# How much band offset is worth a factor of ten in leakage?

An insulating film between metal electrodes leaks by tunnelling. The electron offset is the height of its conduction band edge above the metal Fermi level. To find how sensitive the current is to this offset at 5 MV/cm, read the heights of markers B and A in panel (b), 1 eV apart.

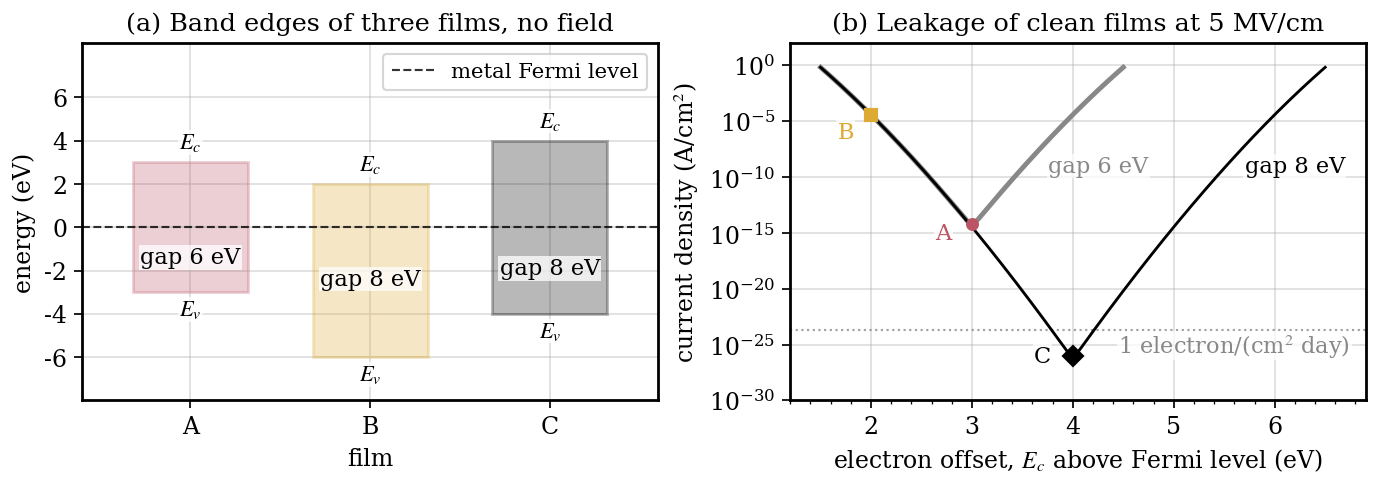

They differ by about 10 decades. Reading each height to a quarter of a decade leaves at most half a decade of error, so

$$\frac{1\ \text{eV}}{10\pm0.5}\approx0.10\pm0.01\ \text{eV per decade}.$$

This is an average: from A to C the same step costs about 12 decades, or 0.08 eV per decade. Halving the field would double the tunnelling path and so roughly halve both values.

Now compare the gap. At B's offset, the grey and black curves coincide: 2 eV of extra gap makes no visible difference. That holds up to the offset where grey turns away from black. Beyond it, holes face the lower barrier in the 6 eV film and carry most of the current. At the turn itself, both carriers contribute equally, but this doubling is worth only $0.10\log_{10}2\approx0.03$ eV of offset.

These scales belong to a zero-temperature model of clean films in which each carrier's decay depends only on its own band edge. If both edges shaped the decay, the gap would have a modest influence too.